# Counting ligands to count metal: one hydroxyl and one oxide bridge

A precursor $\mathrm{ML}_n$ carries $n$ ligands per metal atom. If a surface holds $N_L$ ligands per area after the dose, and ligand exchange has consumed $N_{OH}$ hydroxyls per area, the metal uptake per area is

$$N_M=\frac{N_L+N_{OH}}{n}.$$

This guide tests the relation on a surface cell with one hydroxyl and one oxide bridge, then derives it in general. At each **Predict**, cover the lines below it and answer first.

## Premises

1. The surface carries no ligands L before the dose.
2. Metal reaches the surface only as $\mathrm{ML}_n$. If any metal desorbs, it does so as $\mathrm{ML}_n$, and $N_M$ is the net uptake.
3. Ligands otherwise leave only as HL, formed by ligand exchange. Each HL consumes one hydroxyl.
4. $N_L$ counts every ligand on the surface, whether it sits on the adsorbed metal or on an atom of the substrate.

The setting is trimethylaluminium, $\mathrm{Al(CH_3)_3}$, on a model silica surface dehydroxylated at 560 °C. Here $n=3$, L is methyl (Me), and HL is methane. The site densities and rates below are assumed and are not calculated from the pretreatment temperature.

## The cell and its reactions

Each cell has one silanol, Si–OH, and one reactive siloxane bridge, Si–O–Si. Three irreversible reactions are allowed.

**Exchange with the gas**, rate $k_h$:

$$\mathrm{SiOH+AlMe_3\to SiOAlMe_2+CH_4}$$

**Dissociation on the bridge**, rate $k_b$:

$$\mathrm{SiOSi+AlMe_3\to SiOAlMe_2+SiMe}$$

**Ring closure**, rate $k_r$. The aluminium that opened the bridge reacts with the silanol of its own cell, if that silanol is still present:

$$\mathrm{SiOAlMe_2+HOSi\to SiOAl(Me)OSi+CH_4}$$

The gas pressure is constant, so all three rates are constant probabilities per time. Cells do not influence one another.

**Predict.** Which of the three reactions release methane, and which add aluminium?

The first and third release methane. The first and second add aluminium. Methane release and aluminium uptake are therefore different counts, and neither replaces the other.

## Five states

Starting from the bare cell 0, the reactions lead to four further states:

| State | Contents | Al | Me | OH consumed |
|---|---|---:|---:|---:|
| 0 | silanol and bridge intact | 0 | 0 | 0 |
| A | silanol reacted with gas, bridge intact | 1 | 2 | 1 |
| B | bridge opened, silanol intact | 1 | 3 | 0 |
| C | both sites reacted with gas | 2 | 5 | 1 |
| D | bridge opened, then ring closed | 1 | 2 | 1 |

**Predict.** For each row, add the last two columns and divide by three. What do you get?

The results are 0, 1, 1, 2 and 1, which is the aluminium column. The relation holds in every state, so it also holds for any average over cells, whatever the state probabilities are.

States A and D deserve a second look. Their three counts agree although their structures differ: D has one methyl on aluminium and one on silicon, while A has both on aluminium. The balance fixes the amount of metal, not the bonding.

## Solving the dose

Measure time by $\tau=k_bt$ and define $x=k_h/k_b$ and $y=k_r/k_b$. The allowed steps are 0→A and B→C with rate $x$, 0→B and A→C with rate 1, and B→D with rate $y$. Hence

$$\dot P_0=-(1+x)P_0,\qquad \dot P_A=xP_0-P_A,$$

$$\dot P_B=P_0-(x+y)P_B,\qquad \dot P_D=yP_B,$$

where a dot means $d/d\tau$. Normalization gives $P_C=1-P_0-P_A-P_B-P_D$. Initially $P_0=1$.

**Predict.** What integrating factor solves the equation for $P_B$?

It is $e^{(x+y)\tau}$. With $P_0=e^{-(1+x)\tau}$,

$$\frac{d}{d\tau}\left[e^{(x+y)\tau}P_B\right]=e^{(y-1)\tau}.$$

For $y\neq1$, integration from zero gives

$$P_B=\frac{e^{-(1+x)\tau}-e^{-(x+y)\tau}}{y-1}.$$

The factor $e^{\tau}$ does the same for A:

$$P_A=e^{-\tau}-e^{-(1+x)\tau}.$$

Integrating $yP_B$ gives the last probability needed:

$$P_D=\frac{y}{y-1}\left[\frac{1-e^{-(1+x)\tau}}{1+x}-\frac{1-e^{-(x+y)\tau}}{x+y}\right].$$

## Saturation

As $\tau\to\infty$, states 0, A and B empty, and C and D remain.

**Predict.** Can you find the final $P_D$ without the time-dependent solution?

Follow the path. The bridge must react first, with probability $1/(1+x)$. Ring closure must then beat exchange with the gas, with probability $y/(x+y)$. Thus

$$P_D^\infty=\frac{y}{(1+x)(x+y)},\qquad P_C^\infty=1-P_D^\infty.$$

This agrees with the limit of the integrated solution, and the path argument also covers $y=1$.

Let $m$, $\ell$ and $h$ be the mean numbers per cell of aluminium atoms, methyl groups and consumed hydroxyls. From rows C and D,

$$m=2-P_D^\infty,\qquad \ell=5-3P_D^\infty,\qquad h=1.$$

Therefore

$$\frac{\ell+h}{3}=\frac{6-3P_D^\infty}{3}=2-P_D^\infty=m.$$

Ring closure lowers the uptake by one aluminium atom and the ligand count by three methyl groups, while the hydroxyl consumption stays at one. The kinetics cancel from the balance, although they determine the uptake itself.

## Put in numbers

Take the assumed rate ratios $x=$ 2 and $y=$ 3. The final probability of ring closure is 0.200. An intermediate time, $\tau=$ 0.5, shows the balance before saturation:

| Mean per cell | At $\tau=$ 0.5 | At saturation |
|---|---:|---:|
| Me present, $\ell$ | 2.254 | 4.400 |
| OH consumed, $h$ | 0.7063 | 1.000 |
| $(\ell+h)/3$ | 0.9868 | 1.800 |
| Al counted directly, $m$ | 0.9868 | 1.800 |

To obtain areal quantities, multiply by the number of cells per area. With an assumed density of 1.2 cells per nm², the saturated model surface has

- $N_L=$ 5.28 nm⁻²,
- $N_{OH}=$ 1.20 nm⁻²,
- $N_M=$ 2.16 nm⁻².

**Predict.** If the bridges were inert, what would the uptake be?

Each cell would end in state A, with one aluminium atom, two methyl groups and one consumed hydroxyl. The uptake would be 1.2 nm⁻². Reactive bridges raise the uptake in this model, but the formula needs no extra term: the additional metal brings additional ligands, and these are already in $N_L$.

The hydroxyl share $h/3$ levels off while the methyl share $\ell/3$ is still rising, yet at every time the two add up to the aluminium count $m$. The three are plotted per cell against $\tau$, with reactive bridges and the rate ratios held at $x=$ 2 and $y=$ 3.

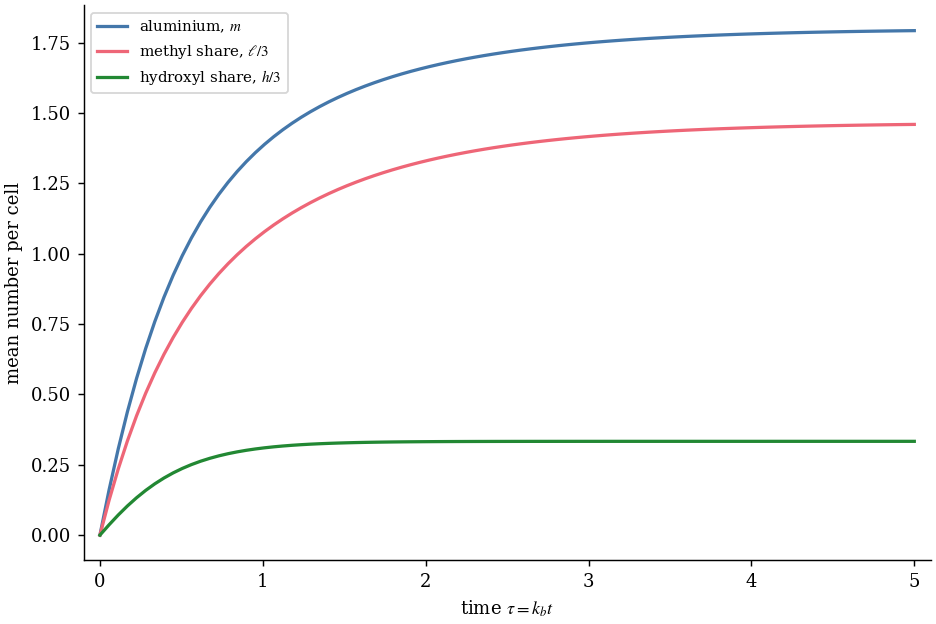

## From the cell to the general statement

Now let the surface have any number of sites and the precursor any $n$. A net uptake $N_M$ brings $nN_M$ ligands. Of these, $N_{HL}$ leave as HL and the rest stay:

$$N_L=nN_M-N_{HL}.$$

Each HL consumes one hydroxyl, so $N_{HL}=N_{OH}$. Substitution gives

$$N_M=\frac{N_L+N_{OH}}{n}.$$

**Predict.** Where did dissociation on bridges enter this derivation?

It did not enter, because it moves ligands from the metal to the substrate without removing them from the surface. To see the cancellation explicitly, let $u_1$, $u_2$ and $u_3$ be the numbers per area of gas exchanges, bridge dissociations and later exchanges between an adsorbed metal and a hydroxyl. Then

$$N_M=u_1+u_2,$$

$$N_L=(n-1)u_1+nu_2-u_3,\qquad N_{OH}=u_1+u_3.$$

Adding the last two gives $N_L+N_{OH}=n(u_1+u_2)=nN_M$. The cell is the case $n=3$, with mean values per cell $u_1=1-P_D^\infty$, $u_2=1$ and $u_3=P_D^\infty$ at saturation.

The same balance applies if the gas contains aggregates $(\mathrm{ML}_n)_q$. Each delivers $q$ metal atoms and $qn$ ligands, so the ratio is still $n$ ligands per metal.

## A counting trap

**Predict.** Suppose you count methyl groups on aluminium but overlook those on silicon. Is the inferred uptake too high or too low?

It is too low. Let $N_S$ be the number of substrate-bound ligands per area. The incomplete count gives

$$N_M^{\mathrm{inc}}=\frac{N_L-N_S+N_{OH}}{n}=N_M-\frac{N_S}{n}.$$

In the saturated cell, both C and D contain one Si–Me group. The incomplete count therefore gives 1.47 aluminium atoms per cell instead of 1.80. The deficit is one third of an atom per cell, whatever the values of $x$ and $y$.

## Try one more reaction

Allow the aluminium in state A to open the neighbouring bridge itself:

$$\mathrm{SiOAlMe_2+SiOSi\to SiOAl(Me)OSi+SiMe}$$

Let its rate be $zk_b$, and call the product state E. No aluminium arrives and no methane leaves.

**Predict.** What are the counts in E, and how does the saturated uptake change?

State E has one aluminium atom, two methyl groups and one consumed hydroxyl. To reach it, the silanol must react first, and the new reaction must then beat the gas at the bridge:

$$P_E^\infty=\frac{x}{1+x}\,\frac{z}{1+z}.$$

The path to D is unchanged. The new averages are

$$m=2-P_D^\infty-P_E^\infty,\qquad \ell=5-3(P_D^\infty+P_E^\infty),\qquad h=1.$$

For an assumed $z=$ 0.5, the cell holds 1.58 aluminium atoms and 3.73 methyl groups on average. The balance gives $(\ell+h)/3=$ 1.58, equal to the direct count. The added pathway changes how much metal the surface takes up, but not how that metal is counted from ligands and hydroxyls.